# Sampling error of the moment estimate of step height

## Model and estimators

A device contains charged defects of several kinds $j$. Their numbers $n_j$ are independent Poisson variables with means $\lambda_j$, and each defect adds a step $a_j>0$ to the magnitude $V$ of the threshold-voltage shift. The shift $V=\sum_j a_jn_j$ is read without noise on $M$ independent, identically prepared devices. Its cumulant generating function is $\sum_j\lambda_j(e^{a_jt}-1)$, so its cumulants are

$$\kappa_r=\sum_j\lambda_j a_j^r. \tag{1}$$

For exponentially distributed steps of mean height $h$ and mean number $N$, the sum becomes an integral:

$$\kappa_r=N\int_0^\infty (hx)^r e^{-x}\,dx=r!\,Nh^r. \tag{2}$$

Solving the cases $r=1,2$ for $h$ and $N$, and inserting the sample mean $m$ and sample variance $s^2$, gives the moment estimators

$$\hat h=\frac{s^2}{2m},\qquad \hat N=\frac{2m^2}{s^2}.$$

For other step distributions, $h$ and $N$ will denote the large-sample limits of these estimators, $h=\kappa_2/(2\kappa_1)$ and $N=2\kappa_1^2/\kappa_2$. We seek the fewest step levels for which both have relative variance $2(1+1/N)/M$.

## Linearised error

Both estimators are proportional to $m^p(s^2)^q$, with $(p,q)=(-1,1)$ for $\hat h$ and $(2,-1)$ for $\hat N$. Put $u=V-\kappa_1$. To leading order at large $M$, the errors of $m$ and $s^2$ are the sample averages of $u$ and $u^2-\kappa_2$. The relative error of an estimator is then the sample average of

$$\psi=p\,\frac{u}{\kappa_1}+q\left(\frac{u^2}{\kappa_2}-1\right).$$

By the central limit theorem this error is asymptotically normal with variance $\langle\psi^2\rangle/M$, which is the meaning of relative variance here. With $\langle u^3\rangle=\kappa_3$ and $\langle u^4\rangle=\kappa_4+3\kappa_2^2$,

$$\langle\psi^2\rangle=2q^2+p^2\frac{\kappa_2}{\kappa_1^2}+2pq\frac{\kappa_3}{\kappa_1\kappa_2}+q^2\frac{\kappa_4}{\kappa_2^2}. \tag{3}$$

Write $a_j=hx_j$, $\lambda_j=Nc_j$ and $S_r=\sum_jc_jx_j^r$. The definitions of $h$ and $N$ require $S_1=1$ and $S_2=2$. Inserting (1) into (3) gives

$$\langle\psi^2\rangle=2q^2+\frac1N\sum_jc_j\left(px_j+\frac q2x_j^2\right)^2. \tag{4}$$

## One level and two levels

With one level, the conditions on $S_1$ and $S_2$ fix $x=2$ and $c=1/2$. Equation (4) gives $\langle\psi^2\rangle=2+2/N$ for $\hat N$, but $2$ for $\hat h$, whose bracket vanishes. At least two levels are therefore needed.

The sum in (4) equals $2-S_3+S_4/4$ for $\hat h$ and $8-2S_3+S_4/4$ for $\hat N$. Setting both equal to $2$ requires $S_3=6$ and $S_4=24$. Two levels supply four parameters for the four conditions $S_r=r!$, $r=1,\dots,4$.

Let the levels be the roots of $x^2=bx-d$. Multiplying this equation by $c_jx_j$ or $c_jx_j^2$ and summing gives $6=2b-d$ and $24=6b-2d$, so $b=d=6$. The conditions on $S_1$ and $S_2$ then fix the weights:

$$x_\pm=3\pm\sqrt3,\qquad c_\pm=\frac{2\mp\sqrt3}{6}. \tag{5}$$

Since $x_\pm^2=6x_\pm-6$, the bracket in (4) reduces to $2x_\pm-3=3\pm2\sqrt3$ for $\hat h$ and to $3-x_\pm=\mp\sqrt3$ for $\hat N$. The two sums are

$$\left(1+\frac{\sqrt3}{2}\right)+\left(1-\frac{\sqrt3}{2}\right)=2,\qquad 3(c_++c_-)=2.$$

Hence, to leading order in $1/M$ and for any fixed $N>0$,

$$\boxed{\frac{\operatorname{Var}\hat h}{h^2}=\frac{\operatorname{Var}\hat N}{N^2}=\frac2M\left(1+\frac1N\right).} \tag{6}$$

Because $\hat h\hat N=m$, the two linearised relative errors add up to that of $m$, whose relative variance is $2/(NM)$. Their correlation coefficient $\rho$ thus obeys $4(1+1/N)(1+\rho)=2/N$, or

$$\rho=-1+\frac{1}{2(N+1)}.$$

## Comparison with exponential steps

Equation (3) involves the first four cumulants, and the two-level model shares all four with (2). The result (6) therefore holds for exponential steps as well. Directly, the sums in (4) become

$$\int_0^\infty\left(\frac{x^2}{2}-x\right)^2e^{-x}dx=6-6+2=2,$$

$$\int_0^\infty\left(2x-\frac{x^2}{2}\right)^2e^{-x}dx=8-12+6=2.$$

The models differ in what the estimates mean. With exponential steps, $N$ and $h$ are the true mean defect number and mean step. The two-level model has $N(c_++c_-)=2N/3$ defects on average, with mean step $3h/2$. Reading $\hat N$ as its defect number overstates that number by the factor $3/2$, however large $M$ is, and the first four cumulants cannot reveal the discrepancy.

## Numbers for a large-area device

Take a model device with assumed values $N$ = 300 and $h$ = 0.1 mV, and a sample of $M$ = 1000 devices. The shift has mean 30 mV and standard deviation 2.45 mV. By (5), the two-level device carries on average 187 defects of step 0.127 mV and 13.4 defects of step 0.473 mV.

| Quantity | One level | Two levels | Exponential |
|---|---|---|---|
| True mean defect number | 150 | 200 | 300 |
| True mean step (mV) | 0.200 | 0.150 | 0.100 |
| $M\operatorname{Var}\hat h/h^2$ | 2.0000 | 2.0067 | 2.0067 |
| $M\operatorname{Var}\hat N/N^2$ | 2.0067 | 2.0067 | 2.0067 |

For two levels and for exponential steps, each estimator has a relative standard error of 4.48 %. The mean shift is known to 0.258 %, because the two errors, with $\rho$ = −0.9983, largely cancel in the product. Reducing the error of either estimator to 2 % takes 5017 devices.

For $N$ above 100, the standard error from (6) exceeds its limit $\sqrt{2/M}$ by a fraction of less than 0.50 %. In this range the precision of both estimates is set by the number of devices, and a further increase of the defect number per device improves it by less than that fraction.

The relative standard error of $\hat h$ and $\hat N$ from (6), common to two levels and exponential steps, is plotted against $N$ for $M$ = 1000 devices, with a vertical line at $N$ = 100. It levels off at $\sqrt{2/M}$ = 4.47 %, the value that $\hat h$ has at every $N$ in the one-level model. The error of the mean shift, $\sqrt{2/(NM)}$, is close to that of the estimators at small $N$ but keeps falling, because their errors cancel ever more completely in the product $\hat h\hat N=m$.

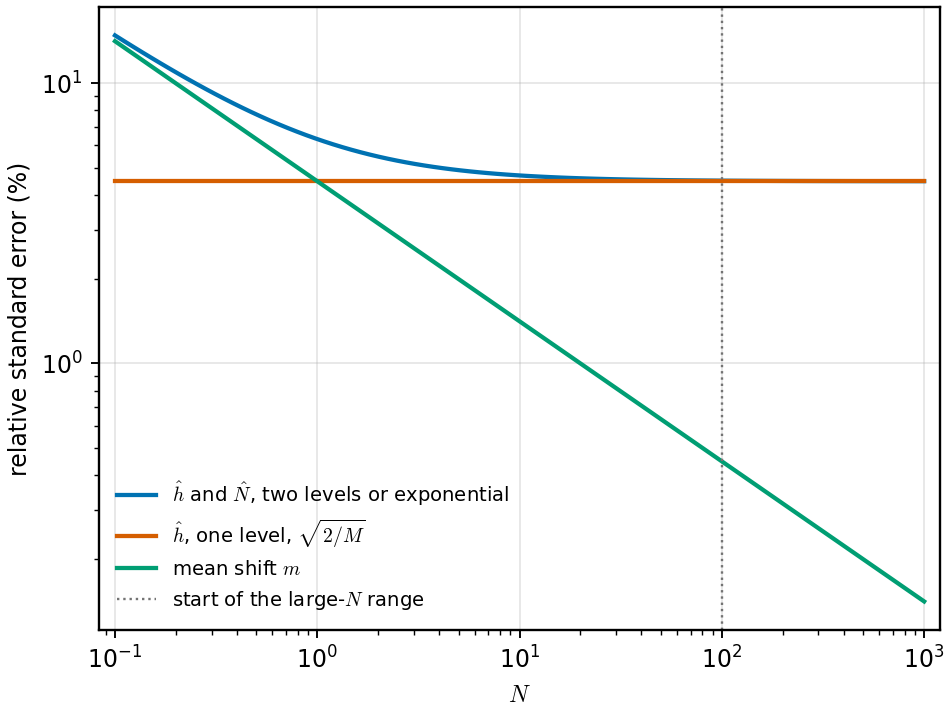

